ANNIHILATION INTO A PAIR OF CHARGED SCALARS

Lecturer: We compute e⁻(p₋) + e⁺(p₊) → φ⁻(k₋) + φ⁺(k₊), where φ± are spinless particles of mass m and charge ±e. Units are ħ = c = 1 with e² = 4πα, and the metric is (+,−,−,−). The beams are unpolarised, the electron mass is set to zero, and one virtual photon is exchanged at tree level. We work in the centre-of-mass frame. There q = p₋ + p₊ = k₋ + k₊ = (√s, 0), each particle has energy E = √s/2, and each scalar has speed β = √(1 − 4m²/s). The angle θ lies between the directions of e⁻ and φ⁻.

PROBLEM 1. THE CURRENT THAT CREATES THE PAIR

Find the matrix element of the electromagnetic current between the vacuum and the scalar pair, first for a point particle and then for one with internal structure.

Solution

Lecturer: Let φ annihilate φ⁺ and create φ⁻. The Lagrangian is

(D_μφ)*(D^μφ) − m²φ*φ, with D_μ = ∂_μ + ieA_μ.

Expanding it gives the free part plus

−A_μJ^μ + e²A_μA^μφ*φ, with J^μ = ie[φ*∂^μφ − (∂^μφ*)φ].

Student: That second interaction term has two photons in it. Why may I drop it?

Lecturer: Count the powers of e. Our amplitude is of order e²: one e at the electron line and one at the scalar current. The two-photon term already carries e², and the electron line adds at least one more e. Each factor of e stands for one end of a photon line, and with no external photons these ends join in pairs, so the total power of e is even. The two-photon term therefore enters at order e⁴, beyond tree level.

Student: Then I create the pair with J^μ. The field φ* creates φ⁺ with the factor exp(ik₊·x), and φ creates φ⁻ with exp(ik₋·x). The derivatives bring down ik₋ and ik₊, so at x = 0

⟨φ⁺φ⁻|J^μ|0⟩ = ie(ik₋ − ik₊)^μ = e(k₊ − k₋)^μ.

But a pion is made of quarks. Why should this formula survive?

Lecturer: Its vector structure survives, and its strength may change. Lorentz covariance leaves two vectors to build from, k₊ − k₋ and q = k₊ + k₋, because an epsilon tensor would need three independent momenta to form a vector. Current conservation requires q_μJ^μ = 0. Now

q·(k₊ − k₋) = m² − m² = 0, while q·q = s ≠ 0.

So the coefficient of q vanishes, and what remains is

⟨φ⁺φ⁻|J^μ|0⟩ = e j^μ, with j^μ = (k₊ − k₋)^μ F(s).

The form factor F depends on s alone, since s is the one variable invariant of the pair. The point particle has F = 1.

Student: And in our frame the time component of j is zero, because both scalars have energy E.

Lecturer: Yes. The space part is −2k F, where k is the momentum of φ⁻ and |k| = βE. Hence |j|² = 4β²E²|F|² = sβ²|F|².

PROBLEM 2. THE SQUARED AMPLITUDE

Join the pair current to the electron current and average the squared amplitude over the beam spins.

Solution

Lecturer: Write ℓ^μ = v̄(p₊)γ^μu(p₋). The electron has charge −e, so its current matrix element is −eℓ^μ. Each interaction −A·J supplies a factor −i, and the photon propagator is −ig_μν/s in Feynman gauge. Therefore

iM = (−i)(−eℓ^μ)(−ig_μν/s)(−i)(e j^ν), which gives M = −(e²/s) ℓ·j.

Student: You picked a gauge. Would another one change the answer?

Lecturer: In another covariant gauge the propagator gains a term proportional to q_μq_ν. It meets q·j, which Problem 1 showed to be zero, so M is unchanged.

Student: Then I need the spin sum of ℓ^i ℓ^j*, with space indices because j has no time component. For massless spinors the completeness sums are p̸₋ and p̸₊, so

L^ij = Tr[p̸₊γ^i p̸₋γ^j] = 4[p₊^i p₋^j + p₊^j p₋^i − g^ij p₊·p₋].

Lecturer: Let n be the unit vector along the electron beam. Then p₋ = E(1, n) and p₊ = E(1, −n), so p₊·p₋ = 2E². With g^ij = −δ_ij,

L^ij = 4[−2E²n_i n_j + 2E²δ_ij] = 2s(δ_ij − n_i n_j).

Student: So the electrons project the final current onto the plane perpendicular to the beam?

Lecturer: That is what this tensor says. The current j lies along the scalar momentum, and its perpendicular part squared is |j|² sin²θ. The average over four beam spin combinations supplies 1/4:

⟨|M|²⟩ = (1/4)(e⁴/s²)(2s)(sβ²|F|² sin²θ) = ½ e⁴β²|F|² sin²θ.

Student: Nothing comes out along the beam at all? The scalars have no spin that could forbid it.

Lecturer: The electrons have spin. Massless e⁻ and e⁺ couple to the photon with opposite helicities, so the initial state has angular momentum ±1 along n. Two spinless particles flying along n have orbital angular momentum 0 along n. Conservation of that component makes the amplitude vanish at θ = 0 and θ = π.

PROBLEM 3. DIFFERENTIAL AND TOTAL CROSS SECTION

Supply flux and phase space, then integrate over angles.

Solution

Lecturer: For massless colliding beams the flux factor is 4p₊·p₋ = 2s. The two-body phase space is

dΦ = [d³k₊/((2π)³2E₊)] [d³k₋/((2π)³2E₋)] (2π)⁴ δ⁴(q − k₊ − k₋).

Student: The momentum delta function removes k₊. Writing κ for the length of k₋ and ε for its energy, I am left with

dΦ = (1/4π²) dΩ ∫ κ² dκ/(4ε²) δ(√s − 2ε).

Since κ dκ = ε dε, and the delta function contributes 1/2, this is

dΦ = (1/4π²)(κ/8ε) dΩ = β dΩ/(32π²).

Lecturer: Divide by the flux and insert e⁴ = 16π²α²:

dσ/dΩ = (1/2s)(β/32π²)(½)(16π²α²)β²|F|² sin²θ
      = α²β³|F|² sin²θ/(8s).

Student: For the total, do I integrate over half the sphere, as I would for two identical particles?

Lecturer: No. φ⁺ and φ⁻ have different charges, so exchanging their directions gives a different final state. The full sphere counts, and ∫sin²θ dΩ = 2π·(4/3) = 8π/3. Hence

σ = πα²β³|F|²/(3s).

PROBLEM 4. THE THRESHOLD LAW

Show how σ starts at √s = 2m, and find where the point-particle cross section is largest. Assume that F is continuous and nonzero at threshold.

Solution

Student: Phase space gave me one power of β. I would have expected σ to start in proportion to β. Who ordered the other two?

Lecturer: The current did. In Problem 1 it came out proportional to the relative momentum, so the amplitude carries one β and its square carries two. Angular momentum gives the same reading. In the centre-of-mass frame the conserved current has three space components and no time component, so the pair has total angular momentum 1. Scalars have no spin to contribute, so the orbital angular momentum is l = 1. This is a P wave.

Student: But s also changes as β changes.

Lecturer: Then eliminate it with s = 4m²/(1 − β²):

σ = πα²|F|² β³(1 − β²)/(12m²).

As β → 0 this approaches

σ → πα²|F(4m²)|² β³/(12m²).

Student: An experimenter sets an energy, not a β. Let T = √s − 2m be the energy above threshold. Then

β² = 1 − 4m²/(2m + T)² = T(4m + T)/(2m + T)²,

which tends to T/m as T → 0. So σ starts as

πα²|F(4m²)|² (T/m)^(3/2)/(12m²).

Lecturer: Correct. Now set F = 1 and look for the maximum. The derivative of β³ − β⁵ is β²(3 − 5β²), which vanishes above threshold at β² = 3/5. That corresponds to s = 10m². The cross section grows up to this point, and beyond it the factor 1/s wins.

PROBLEM 5. THE COMPARISON WITH MUON PAIRS

Find the total cross section for μ⁺μ⁻ with muon mass m_μ, and compare it with the scalar result at high energy for F = 1.

Solution

Student: Must I repeat the whole calculation with four spinors?

Lecturer: No, the electron tensor is already known. Replace j by the muon current and call its spin-summed product H^ij. Its time components vanish by current conservation, as before. Integrated over all final directions, H^ij has no preferred direction left, so it is proportional to δ_ij:

∫H^ij dΩ = (4π/3) T_H δ_ij, with T_H = H^11 + H^22 + H^33.

Contract this with L^ij. Since δ_ij − n_i n_j has trace 2, the result is 16πsT_H/3. Flux, phase space, spin average and couplings then give

σ = (1/2s)(β_f/32π²)(1/4)(16π²α²/s²)(16πsT_H/3) = πα²β_f T_H/(3s²),

where β_f is the speed of the final particles.

Student: Test it on the scalars first. There T_H = sβ²|F|², and I recover πα²β³|F|²/(3s). Good. For muons I need

T_H = −g_μν Tr[(k̸₋ + m_μ)γ^μ(k̸₊ − m_μ)γ^ν].

Using γ^μk̸₊γ_μ = −2k̸₊ and γ^μγ_μ = 4, I get

T_H = 8k₋·k₊ + 16m_μ² = 4s + 8m_μ²,

because k₋·k₊ = s/2 − m_μ².

Lecturer: So

σ_μμ = (4πα²/3s) β_μ(1 + 2m_μ²/s), with β_μ = √(1 − 4m_μ²/s).

At equal s the ratio is

σ/σ_μμ = β³|F|²/[4β_μ(1 + 2m_μ²/s)].

For F = 1 and s → ∞ both speeds tend to 1 and the ratio tends to 1/4.

Student: Isn't that plain counting? A muon pair has four spin states and the scalar pair has one.

Lecturer: The count does not work that way. In the massless limit the vector current creates muon pairs of opposite helicity, so two of the four combinations contribute. Parity makes their shares of T_H = 4s equal, 2s each. The scalar pair has T_H = s. The quarter is therefore 1/2 from the number of contributing states times 1/2 from the squared current of each state.

Student: And the angular distributions differ as well?

Lecturer: They do. For one of these helicity states the muon current is perpendicular to the flight direction, whereas the scalar current lies along it. Equal shapes would need equal orientation of the two currents.

PROBLEM 6. PION PAIRS NEAR THRESHOLD

Apply the result to a model pion pair at √s = 0.35 GeV. The model pion has an assumed mass m = 0.14 GeV. Give the cross section for F = 1, and then for the pole model F(s) = M²/(M² − s) with an assumed pole mass M = 0.80 GeV.

Solution

Student: The speed comes first:

β = √(1 − 4m²/s) = 0.600, so β³ = 0.216.

To turn an inverse squared energy into an area I multiply by (ħc)². For F = 1,

σ = πα²β³(ħc)²/(3s) = 3.83 × 10⁻³² cm².

At θ = 90° the differential cross section is

α²β³(ħc)²/(8s) = 4.57 × 10⁻³³ cm² per steradian.

Lecturer: Compare that with a pair of massless spin-1/2 particles of charge ±e at the same energy.

Student: Their cross section is 4πα²(ħc)²/(3s) = 7.09 × 10⁻³¹ cm². The ratio is β³/4 = 0.0540, not 1/4. The P-wave factor has not yet opened up.

Since we are near threshold, could I have used the leading law from the start?

Lecturer: Which one? You derived two, one in β and one in T.

Student: They have the same limit.

Lecturer: They do, and at this energy they still disagree. The form in β replaces s by 4m², so it exceeds the full F = 1 result by the factor s/(4m²) = 1.56. For the form in T, the energy above threshold is T = 0.070 GeV, and the corresponding factor is 2.56. The full formula avoids the choice.

The plot below shows the full F = 1 cross section and both leading laws against √s, with m fixed at 0.14 GeV. The three curves merge towards threshold and separate as the energy rises, with the form in T highest and the full result lowest. The vertical line marks our energy, √s = 0.35 GeV.

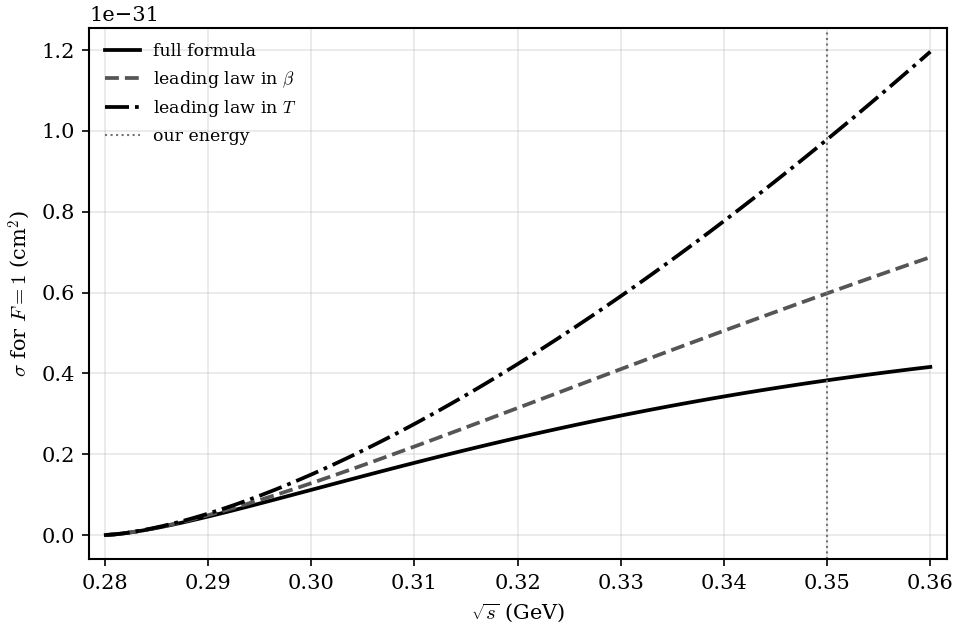

Student: How sensitive is the answer to the beam energy?

Lecturer: Differentiate ln σ = 3 ln β − ln s + constant. From β² = 1 − 4m²/s follows dβ²/d(ln s) = 1 − β², so

d(ln σ)/d(ln √s) = 3(1 − β²)/β² − 2 = 3.33.

To first order, a one per cent rise in √s therefore raises σ by 3.33 per cent. The slope is positive because s lies below 10m², the position of the maximum found in Problem 4.

Student: Now the structure. The pole model satisfies F(0) = 1, which fixes the total charge. At our energy

F = M²/(M² − s) = 1.24, and |F|² = 1.53.

The angular shape stays sin²θ, since F does not depend on θ. The cross section becomes

σ = πα²β³|F|²(ħc)²/(3s) = 5.86 × 10⁻³² cm².

Lecturer: That number belongs to the model with its two assumed masses, at tree level and with massless electrons. The form β³|F(s)|² sin²θ/s follows from the current and the kinematics, and the assumed masses enter through β and F.